# Uniform erosion by a rotating magnetron: a two-ring model of the involute theorem

## Premises

I treat a flat circular target and a closed racetrack, thin enough to count as a curve. Every unit length of the curve removes the same target volume per unit time, $q$. The magnet assembly turns rigidly about the target centre at constant angular speed, and I average over whole turns. The depth removed then depends on the radius $r$ alone.

The racetrack has two branches, mirror images in the $x$ axis. Along each branch $r$ rises from an inner to an outer value, and the polar angle $\theta$ changes monotonically. I write $s(r)$ for the length of one branch from its inner end to radius $r$.

A ring between radii $r_1$ and $r_2$ contains the length $2[s(r_2)-s(r_1)]$ of racetrack. Its mean depth rate is therefore

$$
w(r_1,r_2)=\frac{2q\,[s(r_2)-s(r_1)]}{\pi\,(r_2^2-r_1^2)} .
$$

The smallest model that can test uniformity has two rings, because a single ring has nothing to be compared with. I choose rings of equal area, so equal wear means equal branch lengths in the two rings.

## The curve

The involute of a circle of radius $a$ is the path of the end of a taut string unwound from that circle. With $t$ the unwound angle in radians, starting from the point $(a,0)$,

$$
x=a(\cos t+t\sin t),\qquad y=a(\sin t-t\cos t).
$$

In complex form this is $x+iy=a\,e^{it}(1-it)$, and I read off

$$
r=a\sqrt{1+t^2},\qquad \theta=t-\arctan t .
$$

The derivatives are $dx/dt=at\cos t$ and $dy/dt=at\sin t$. The speed is $at$, so the length from the start is

$$
s=\tfrac12 a t^2=\frac{r^2-a^2}{2a}.
$$

Length grows in proportion to swept area. This is the property the two rings need.

**Closure.** The second branch has $\theta\to-\theta$. Both branches start at $(a,0)$, and they meet again when $\theta=\pi$:

$$
T-\arctan T=\pi .
$$

The left side has the derivative $T^2/(1+T^2)>0$ for $T>0$, so there is one positive root. Since $\arctan T=T-\pi$, the root lies between $\pi$ and $3\pi/2$ and obeys $\tan T=T$. It is the first positive solution of that equation: $\tan t>t$ on $(0,\pi/2)$, and $\tan t\le 0$ on $(\pi/2,\pi]$. Numerically $T=$ 4.4934, and

$$
\frac{R}{a}=\sqrt{1+T^2},
$$

which is 4.6033. For $0<t<T$ the angle stays between $0$ and $\pi$, so the branches do not meet earlier.

## Two rings, solved

Let the dividing radius be $m$. Equal areas require $m^2-a^2=R^2-m^2$, hence

$$
m^2=\frac{a^2+R^2}{2}=a^2\left(1+\frac{T^2}{2}\right).
$$

The branch crosses the divider at $t_m=T/\sqrt2$. The two arc lengths are

$$
\ell_{\rm in}=\frac{a t_m^2}{2}=\frac{aT^2}{4},\qquad
\ell_{\rm out}=\frac{a(T^2-t_m^2)}{2}=\frac{aT^2}{4}.
$$

Each ring has the area $\pi a^2T^2/2$ and contains two such arcs. Both mean depth rates are

$$
w=\frac{2q\,(aT^2/4)}{\pi a^2T^2/2}=\frac{q}{\pi a}.
$$

The root $T$ has dropped out. The wear rate depends on the string circle and on $q$.

**Numbers.** I take a model target 200 mm in diameter and let the racetrack tip reach the edge. The assumed removal rate is $q=$ 0.001 mm²/s. The depth rate below belongs to the model.

| Quantity | Expression | Value |
|---|---|---|
| String circle radius | $a=R/\sqrt{1+T^2}$ | 21.7 mm |
| Dividing radius | $m=a\sqrt{1+T^2/2}$ | 72.4 mm |
| Polar angle at the divider | $t_m-\arctan t_m$ | 1.91 rad |
| Length of each of the four arcs | $aT^2/4$ | 110 mm |
| Racetrack length | $aT^2$ | 439 mm |
| Depth rate in both rings | $q/(\pi a)$ | 14.7 nm/s |
| Uneroded share of the target area | $1/(1+T^2)$ | 4.72 percent |

The last line is the disc $r<a$, which the racetrack never enters. The uniform region is the annulus $a<r<R$.

As a volume check, the racetrack removes $q\,aT^2$ per unit time. The annulus loses $\pi(R^2-a^2)\,w=\pi a^2T^2\,q/(\pi a)$, which is the same.

## What the two rings can and cannot decide

I compare the involute with two other mirror pairs that start at $r=a$ and close at $\theta=\pi$.

**Archimedean pair.** Here $r$ is linear in $\theta$ and the end radii are those of the involute. With $u=r/a$ and $k=\pi/(R/a-1)$, the length element is $ds=a\sqrt{1+k^2u^2}\,du$, so

$$
\frac{s}{a}=\left[\frac{u\sqrt{1+k^2u^2}}{2}+\frac{\operatorname{arsinh}(ku)}{2k}\right]_{1}^{r/a}.
$$

**Two-piece logarithmic pair.** In each ring I give the branch a constant slope $ds/dr=p$. Since $ds^2=dr^2+r^2d\theta^2$, this means $r\,d\theta/dr=\sqrt{p^2-1}$, a logarithmic spiral. I choose the slopes so that each ring wears at the mean rate $q/(\pi a)$:

$$
p_{\rm in}=\frac{m+a}{2a},\qquad p_{\rm out}=\frac{R+m}{2a}.
$$

The equal-area rule $m^2=(a^2+R^2)/2$ is kept. Closure now reads

$$
\sqrt{p_{\rm in}^2-1}\,\ln\frac{m}{a}+\sqrt{p_{\rm out}^2-1}\,\ln\frac{R}{m}=\pi ,
$$

and it fixes a new value of $R/a$.

The last column of the table compares local depth rates. The local rate is $q\,s'(r)/(\pi r)$, and I divide its value just outside $r=a$ by its value just inside $r=R$.

| Branch shape | $R/a$ | $\ell_{\rm in}/a$ | $\ell_{\rm out}/a$ | Local rate, inner edge / outer edge |
|---|---|---|---|---|
| Involute | 4.60 | 5.05 | 5.05 | 1 |
| Archimedean | 4.60 | 5.03 | 4.58 | 1.48 |
| Two-piece logarithmic | 4.25 | 4.27 | 4.27 | 2.37 |

The two-ring model rejects the Archimedean pair: its inner ring wears faster by 9.67 percent. It accepts the logarithmic pair, although the local wear of that pair is not uniform. Equal wear for one fixed divider is thus necessary for uniform erosion, but it is not sufficient.

The local depth rate, in units of $q/(\pi a)$, is plotted against the position across the annulus, with $R/a=$ 4.60 for the involute and the Archimedean pair and $R/a=$ 4.25 for the logarithmic pair. The involute keeps the value 1 throughout, while the Archimedean rate falls steadily outwards. The logarithmic rate falls within each ring and jumps up at the divider, a variation that the two ring means conceal.

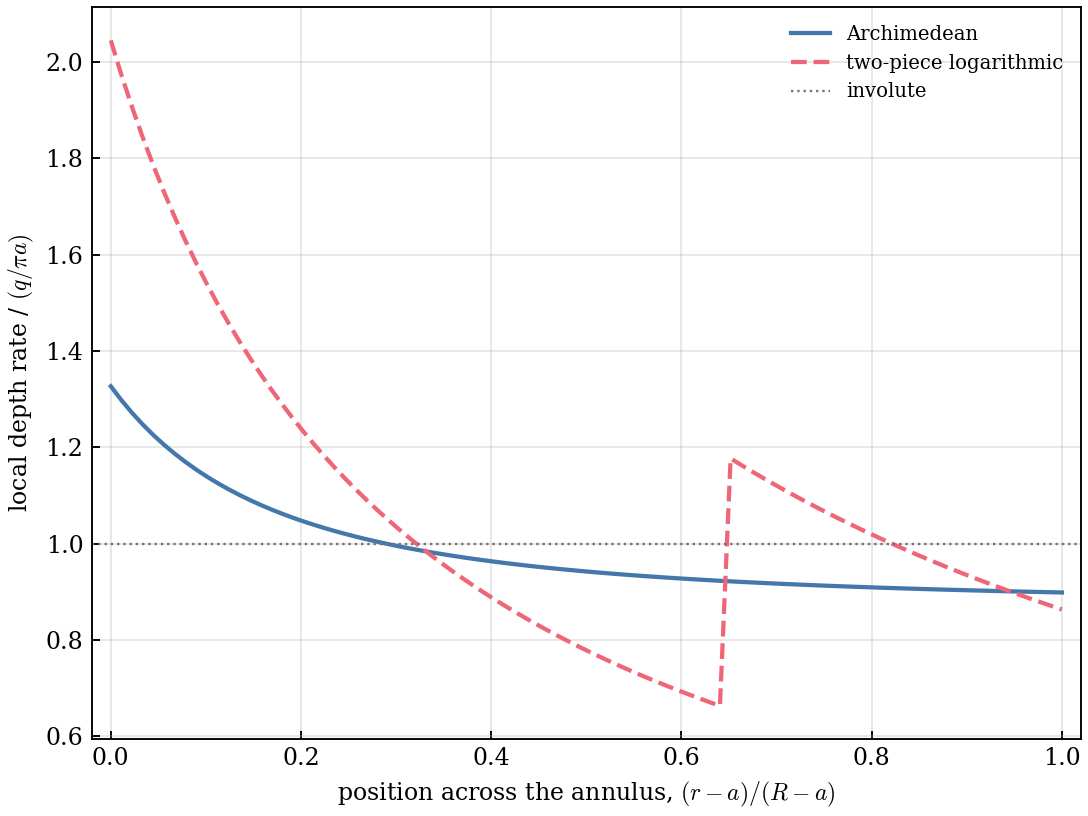

The cure is to let the divider move. For the involute, any $m$ between $a$ and $R$ gives

$$
w(a,m)=\frac{2q}{\pi(m^2-a^2)}\,\frac{m^2-a^2}{2a}=\frac{q}{\pi a},
$$

and the outer ring gives the same value. The involute passes every two-ring test.

## The general statement

Now I run the argument backwards. Suppose the depth rate has the same value $w$ at every radius that the racetrack covers. Shrinking the ring to zero width gives

$$
w=\frac{q}{\pi r}\frac{ds}{dr}
\quad\Longrightarrow\quad
\frac{ds}{dr}=\frac{r}{a},\qquad a\equiv\frac{q}{\pi w}.
$$

A length element cannot be shorter than its radial part, so $r\ge a$ along the whole branch. From $ds^2=dr^2+r^2d\theta^2$,

$$
\frac{d\theta}{dr}=\pm\frac{1}{r}\sqrt{\frac{r^2}{a^2}-1}.
$$

With $t=\sqrt{r^2/a^2-1}$ this integrates to

$$
\theta=\pm(t-\arctan t)+\text{constant},
$$

which is the involute, up to a rotation and a reflection. Under the stated premises, a mirror pair therefore erodes its annulus uniformly if and only if its branches are arcs of involutes of one circle centred on the rotation axis.

There is a geometric reading. The unit tangent of the involute is $(\cos t,\sin t)$, and its scalar product with the position vector is

$$
x\cos t+y\sin t=a .
$$

This product equals $r\,dr/ds$. Uniform wear thus says that every normal to the racetrack passes the centre at the same distance $a$. That normal is the string.

## Must the racetrack start on the string circle?

The differential equation permits an inner end at $r_0=a\sqrt{1+t_0^2}$ with $t_0>0$. The outer parameter $T$ then follows from

$$
(T-\arctan T)-(t_0-\arctan t_0)=\pi ,
$$

and the erosion between $r_0$ and $R$ is still uniform. The ratio $R/a=$ 4.60 belongs to $t_0=0$. I want to know what the other choices do to the uneroded disc.

Differentiating the closure condition gives

$$
\frac{dT}{dt_0}=\frac{t_0^2}{1+t_0^2}\,\frac{1+T^2}{T^2}.
$$

With $\ln(R/r_0)=\tfrac12\ln(1+T^2)-\tfrac12\ln(1+t_0^2)$ I obtain

$$
\frac{d}{dt_0}\ln\frac{R}{r_0}
=\frac{T}{1+T^2}\frac{dT}{dt_0}-\frac{t_0}{1+t_0^2}
=-\frac{t_0}{1+t_0^2}\left(1-\frac{t_0}{T}\right).
$$

Closure requires $T>t_0$, so the derivative is negative for every $t_0>0$. For example, $t_0=1$ gives $R/r_0=$ 3.41. Starting on the string circle gives the largest $R/r_0$, and hence the smallest uneroded disc for a given target radius.

For this family of racetracks the bound is

$$
\frac{r_0}{R}\ \ge\ \frac{1}{\sqrt{1+T_*^2}},\qquad \tan T_*=T_*,
$$

where $T_*=$ 4.4934 is the root found in the two-ring model. On the 200 mm target the uneroded disc has a radius of at least 21.7 mm, and the two-ring racetrack attains this bound.